\section*{The non-overlap condition in the bipolar expansion}

\textbf{Student.} The bipolar expansion of $1/r_{12}$ requires $r_1+r_2<R$. A hydrogen $1s$ density is nonzero at every radius, so no separation satisfies that condition for the whole atom. What error do I make by using the expansion anyway?

\textbf{Lecturer.} We can find the step that uses the condition, redo it without the condition, and compute the difference. Let $\mathbf R$ point from centre 1 to centre 2. Measure $\mathbf r_1$ from centre 1 and $\mathbf r_2$ from centre 2, in parallel axes with $z$ along $\mathbf R$, so that $r_{12}=|\mathbf R+\mathbf r_2-\mathbf r_1|$. Write $C_{lm}=\sqrt{4\pi/(2l+1)}\,Y_{lm}$ for the Racah-normalised harmonics, with the Condon--Shortley phase, so that $C_{l0}=P_l(\cos\theta)$. The Carlson--Rushbrooke expansion is
\begin{equation}
\begin{split}
\frac{1}{r_{12}}=\sum_{l_1,l_2=0}^{\infty}\;\sum_{|m|\le\min(l_1,l_2)}
&\frac{(-1)^{l_2}\,(l_1+l_2)!}{\sqrt{(l_1+m)!\,(l_1-m)!\,(l_2+m)!\,(l_2-m)!}}\\
&\times\frac{r_1^{l_1}r_2^{l_2}}{R^{l_1+l_2+1}}\,
C_{l_1m}(\hat{\mathbf r}_1)\,C_{l_2,-m}(\hat{\mathbf r}_2).
\end{split}
\label{eq:bipolar}
\end{equation}
Its derivation has two steps. Put $\mathbf s=\mathbf r_1-\mathbf r_2$, with polar angle $\theta_s$. The generating function of the Legendre polynomials gives
\begin{equation}
\frac{1}{|\mathbf R-\mathbf s|}=\sum_{L=0}^{\infty}\frac{s^L}{R^{L+1}}P_L(\cos\theta_s),\qquad s<R.
\label{eq:legendre}
\end{equation}
The addition theorem for regular solid harmonics then splits each term between the centres, with the sign $(-1)^{l_2}$ coming from the inversion of $\mathbf r_2$:
\begin{equation}
\begin{split}
s^LP_L(\cos\theta_s)=\sum_{l_1+l_2=L}\sum_m&(-1)^{l_2}
\left[\binom{L}{l_1+m}\binom{L}{l_1-m}\right]^{1/2}\\
&\times r_1^{l_1}r_2^{l_2}\,C_{l_1m}(\hat{\mathbf r}_1)\,C_{l_2,-m}(\hat{\mathbf r}_2).
\end{split}
\label{eq:addition}
\end{equation}
Writing out the binomial coefficients produces the factorials of \eqref{eq:bipolar}.

\textbf{Student.} I see the condition $s<R$ there. I do not see $r_1+r_2<R$.

\textbf{Lecturer.} Equation \eqref{eq:addition} is an identity between polynomials and holds for any two vectors, so the restriction enters through \eqref{eq:legendre}. The largest value of $s$ over all orientations is $r_1+r_2$, reached when the vectors are antiparallel. Requiring $s<R$ for every orientation therefore means requiring $r_1+r_2<R$.

The same inequality lets us sum over $l_1$ and $l_2$ in any order. Since $(l+m)!\,(l-m)!\ge(l!)^2$, the numerical coefficient in \eqref{eq:bipolar} has modulus at most $\binom{l_1+l_2}{l_1}$. Since $\sum_m|C_{lm}|^2=1$, the Cauchy--Schwarz inequality gives $\sum_m|C_{l_1m}C_{l_2,-m}|\le1$. By the binomial theorem, the moduli of all the terms add up to at most
\begin{equation}
\sum_{L=0}^{\infty}\frac{(r_1+r_2)^L}{R^{L+1}}=\frac{1}{R-r_1-r_2},\qquad r_1+r_2<R,
\end{equation}
so the series converges absolutely.

\textbf{Student.} Then what does it predict for a hydrogen atom in the field of a proton?

\textbf{Lecturer.} Put the nucleus of the atom at centre 1 and the bare proton at centre 2. Treat both as fixed point charges and the electron as nonrelativistic. We use atomic units, with lengths in $a_0$ = 0.529 \AA{} and energies in $E_{\mathrm h}$ = 27.21 eV. With $\mathbf r=\mathbf r_1$ the position of the electron, the atom has $H_0=-\tfrac12\nabla^2-1/r$, ground state $\psi_0=e^{-r}/\sqrt\pi$ and energy $E_0=-\tfrac12$. Its interaction with the proton is
\begin{equation}
V=\frac1R-\frac{1}{|\mathbf R-\mathbf r|}.
\end{equation}
We apply Rayleigh--Schr\"odinger perturbation theory to $H_0+\lambda V$, starting from $\psi_0$, and quote each order at $\lambda=1$.

The proton sits at its own centre, so $r_2=0$. This leaves the terms of \eqref{eq:bipolar} with $l_2=m=0$, and the condition becomes $r<R$. The term with $l_1=0$ cancels the nuclear repulsion, and the multipole form of the interaction is
\begin{equation}
V_{\mathrm{mp}}=-\sum_{l=1}^{\infty}\frac{r^l}{R^{l+1}}P_l(\cos\theta).
\label{eq:vmp}
\end{equation}
Every $P_l$ with $l\ge1$ averages to zero over a spherical density, so the first-order energy vanishes term by term.

\textbf{Student.} That looks correct to me. By Gauss's law a neutral spherical distribution has no field outside itself.

\textbf{Lecturer.} The proton is not outside all of it. The radial probability density is $4r^2e^{-2r}$, so the probability of finding the electron beyond $R$ is
\begin{equation}
Q(R)=\int_R^\infty4r^2e^{-2r}\,dr=p(R)\,e^{-2R},\qquad p(x)=1+2x+2x^2.
\label{eq:Q}
\end{equation}
For $r>R$ the terms of \eqref{eq:vmp} on the axis $\theta=0$ grow by a factor $r/R$ at each step, and the series diverges. In that region we must use \eqref{eq:legendre} with the roles of the two lengths interchanged. The two regions together give
\begin{equation}
\frac{1}{|\mathbf R-\mathbf r|}=\sum_{l=0}^{\infty}v_l(r)P_l(\cos\theta),\qquad
v_l(r)=\begin{cases}r^l/R^{l+1},&r<R,\\[2pt] R^l/r^{l+1},&r>R.\end{cases}
\label{eq:laplace}
\end{equation}
Using the multipole series amounts to continuing the upper line to all $r$. Dropping the assumption means using the lower line where it belongs.

\textbf{Student.} The angular average still removes every $l\ge1$. Where can a correction come from?

\textbf{Lecturer.} From $l=0$. The function $v_0$ equals $1/R$ inside and cancels the nuclear repulsion there, but it equals $1/r$ outside. Since the density is normalised,
\begin{equation}
E^{(1)}=\langle\psi_0|V|\psi_0\rangle=\int_R^\infty4r^2e^{-2r}\left(\frac1R-\frac1r\right)dr.
\label{eq:firstint}
\end{equation}
The first part of the integral is $Q/R$, and the second is $\int_R^\infty4re^{-2r}\,dr=(1+2R)e^{-2R}$. Their difference is the first correction, called the penetration energy:
\begin{equation}
E^{(1)}=\left(1+\frac1R\right)e^{-2R}.
\label{eq:pen}
\end{equation}

\textbf{Student.} That is positive. The proton has moved into a cloud of negative charge, so I would expect attraction.

\textbf{Lecturer.} The multipole series has already credited every shell of the cloud with a potential of $1/R$ per unit charge. A shell of radius $r>R$ encloses the proton and supplies the smaller value $1/r$. The electron thus attracts less than the series says, and the integrand of \eqref{eq:firstint} is positive throughout. As $R\to0$ we have $RE^{(1)}\to1$, which is the unscreened repulsion of the two nuclei.

Nor can further powers of $1/R$ reproduce \eqref{eq:pen}. For every $n$, $R^nE^{(1)}\to0$ as $R\to\infty$, so each coefficient of its asymptotic expansion in $1/R$ is zero. Those are the zeros that we obtained from \eqref{eq:vmp}.

\textbf{Student.} Then I cannot call the correction small, because it corrects zero. What do I compare it with?

\textbf{Lecturer.} With the leading term that the multipole series does give, which appears at second order. Because $H_0$ and $\psi_0$ are spherically symmetric, each $l$ contributes separately to the second-order energy. For $l\ge1$ the perturbation is $-v_lP_l$. Write its first-order wavefunction as $f_l(r)P_l\psi_0$, regular at the origin and normalisable. The equation $(H_0-E_0)f_lP_l\psi_0=v_lP_l\psi_0$ reduces to
\begin{equation}
-\frac12\left[f_l''+\left(\frac2r-2\right)f_l'-\frac{l(l+1)}{r^2}f_l\right]=v_l.
\label{eq:radial}
\end{equation}
The angular average of $P_l^2$ is $1/(2l+1)$, so the energy is
\begin{equation}
E^{(2)}_l=-\frac{4}{2l+1}\int_0^\infty r^2e^{-2r}\,v_l\,f_l\,dr.
\label{eq:second}
\end{equation}
If we take $v_l=r^l/R^{l+1}$ at all $r$, substitution shows that \eqref{eq:radial} is solved by
\begin{equation}
f_l=\frac{1}{R^{l+1}}\left(\frac{r^l}{l}+\frac{r^{l+1}}{l+1}\right).
\label{eq:fmp}
\end{equation}
With $\int_0^\infty r^ne^{-2r}\,dr=n!/2^{n+1}$ we obtain the multipole induction energies
\begin{equation}
E^{(2)}_{l,\mathrm{mp}}=-\frac{(2l+2)!\,(l+2)}{2^{2l+2}\,l(l+1)\,R^{2l+2}},\qquad
E^{(2)}_{1,\mathrm{mp}}=-\frac{9}{4R^4}.
\label{eq:ind}
\end{equation}

\textbf{Student.} Why stop at the dipole? I could sum over $l$ and compare with the total.

\textbf{Lecturer.} The ratio of successive terms is
\begin{equation}
\frac{E^{(2)}_{l+1,\mathrm{mp}}}{E^{(2)}_{l,\mathrm{mp}}}=\frac{l(l+3)(2l+3)}{2(l+2)R^2}.
\end{equation}
It grows without bound with $l$, so the sum diverges at every $R$. The two parts of the integrand, $r^{2l+2}e^{-2r}$ and $r^{2l+3}e^{-2r}$, peak at $r=l+1$ and $r=l+\tfrac32$. Once $l+1>R$, both peaks lie in the region that the condition excludes.

We therefore take the leading term as the scale and define
\begin{equation}
\eta(R)=\frac{E^{(1)}}{\bigl|E^{(2)}_{1,\mathrm{mp}}\bigr|}=\frac49R^3(R+1)\,e^{-2R}.
\label{eq:eta}
\end{equation}
Its logarithmic derivative, $3/R+1/(R+1)-2$, has a single positive zero, at $R=(1+\sqrt7)/2$, or 1.82 $a_0$. There $\eta$ takes its maximum value, 0.198, just below one fifth. Beyond that distance it decreases steadily, and it passes one per cent at 5.33 $a_0$, which is 2.82 \AA.

\textbf{Student.} But you computed that scale with the very expansion we are questioning. Does the overlap change the dipole term by less than $E^{(1)}$?

\textbf{Lecturer.} It changes it by more, as we find by solving \eqref{eq:radial} for $l=1$ with both lines of \eqref{eq:laplace}. The homogeneous equation has the solutions $p(r)/r^2$ and $e^{2r}/r^2$, with $p$ from \eqref{eq:Q}. Their difference is regular at the origin, because $p$ consists of the first three Taylor terms of $e^{2r}$. Outside, normalisability excludes $e^{2r}/r^2$. A particular solution is \eqref{eq:fmp} inside and the constant $R$ outside, where $v_1=R/r^2$. Hence
\begin{equation}
f_1=\begin{cases}
\dfrac{r+r^2/2}{R^2}+A\,\dfrac{e^{2r}-p(r)}{r^2},&r<R,\\[10pt]
R+B\,\dfrac{p(r)}{r^2},&r>R.
\end{cases}
\end{equation}
The source $v_1$ is continuous, so $f_1$ and $f_1'$ must be continuous at $r=R$. These two conditions give
\begin{equation}
A=-\frac{3(R+1)^2}{4R^2}\,e^{-2R},\qquad B=\frac{3R^2-3-2R^3}{4R^2}-A.
\end{equation}
Now insert $f_1$ into \eqref{eq:second}. The inner integrand consists of polynomials and polynomials times $e^{-2r}$. For the outer part use $\int_R^\infty p(r)\,r^{-2}e^{-2r}\,dr=(1+1/R)e^{-2R}$. Collecting terms,
\begin{equation}
E^{(2)}_1=-\frac{9}{4R^4}+\Delta,
\end{equation}
where
\begin{equation}
\Delta=\left(1+\frac5R+\frac{9}{2R^2}+\frac{3}{2R^3}+\frac{3}{4R^4}\right)e^{-2R}
+\frac32\left(1+\frac1R\right)^4e^{-4R}.
\label{eq:delta}
\end{equation}
Every term of $\Delta$ is positive, so the overlap weakens the dipole attraction. The first two terms alone exceed \eqref{eq:pen}. Thus $\Delta>E^{(1)}$ at every $R$, and $\Delta/E^{(1)}\to1$ as $R\to\infty$.

Dividing $\Delta$ by $\bigl|E^{(2)}_{1,\mathrm{mp}}\bigr|$, as we divided $E^{(1)}$ in \eqref{eq:eta}, puts the two overlap corrections on one scale, and the figure shows both ratios against $R$ on a logarithmic vertical axis. The lower curve, $\eta$, peaks at 1.82 $a_0$ and falls through one per cent at 5.33 $a_0$. The upper curve reaches that level only farther out, and at small $R$ it shows $\Delta$ cancelling almost all of the dipole attraction that the multipole series predicts.

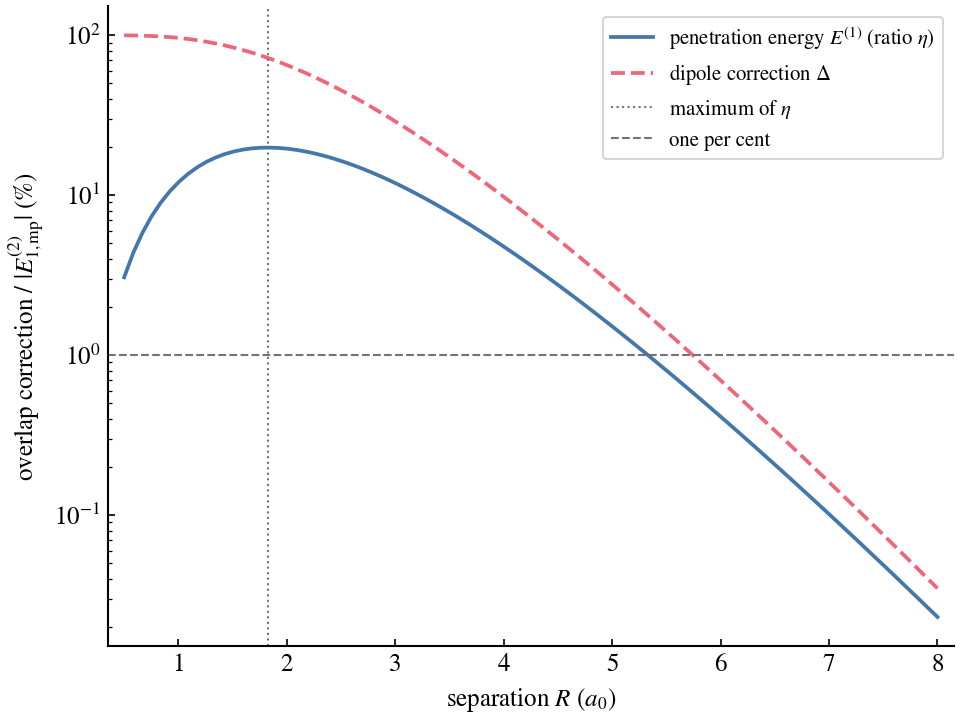

\textbf{Student.} Then your ``first correction'' is not the largest one.

\textbf{Lecturer.} It is first in powers of $\lambda$. The energy $E^{(1)}$ is the whole overlap correction at order $\lambda$, while $\Delta$ is the dipole part of the correction at order $\lambda^2$. Both decay as $e^{-2R}$, so going up one order in $V$ does not bring another factor of that exponential. Equations \eqref{eq:Q}, \eqref{eq:pen}, \eqref{eq:ind}, \eqref{eq:eta} and \eqref{eq:delta} give these sizes:

\begin{center}
\begin{tabular}{ccccccc}
\hline
$R$ & $Q$ & $\bigl|E^{(2)}_{1,\mathrm{mp}}\bigr|$ & $E^{(1)}$ & $\Delta$ & $\eta$ & $\Delta/\bigl|E^{(2)}_{1,\mathrm{mp}}\bigr|$\\
($a_0$) & (\%) & (meV) & (meV) & (meV) & (\%) & (\%)\\
\hline
3 & 6.20 & 756 & 89.9 & 219 & 11.9 & 28.9\\
4 & 1.38 & 239 & 11.4 & 23.4 & 4.77 & 9.77\\
5 & 0.277 & 98.0 & 1.48 & 2.71 & 1.51 & 2.77\\
6 & 0.0522 & 47.2 & 0.195 & 0.329 & 0.413 & 0.696\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} The two protons are identical, so the electron could be bound to either of them. Is that in these numbers?

\textbf{Lecturer.} That concerns a separate premise, the choice of unperturbed state. We started from the $1s$ state on centre 1. We did not form its even and odd combinations with the $1s$ state on centre 2, so our formulas say nothing about the splitting between those. They are perturbation coefficients for a nonrelativistic electron on centre 1 with fixed point nuclei, and as such \eqref{eq:pen} and \eqref{eq:delta} hold at every $R>0$.

Within those premises, take a separation of 4 $a_0$, or 2.12 \AA. The condition $r_1+r_2<R$ is violated with a probability of 1.38\%. Dropping it turns the first-order energy from zero into a repulsion of 11.4 meV, and reduces the dipole attraction from 239 meV to 216 meV.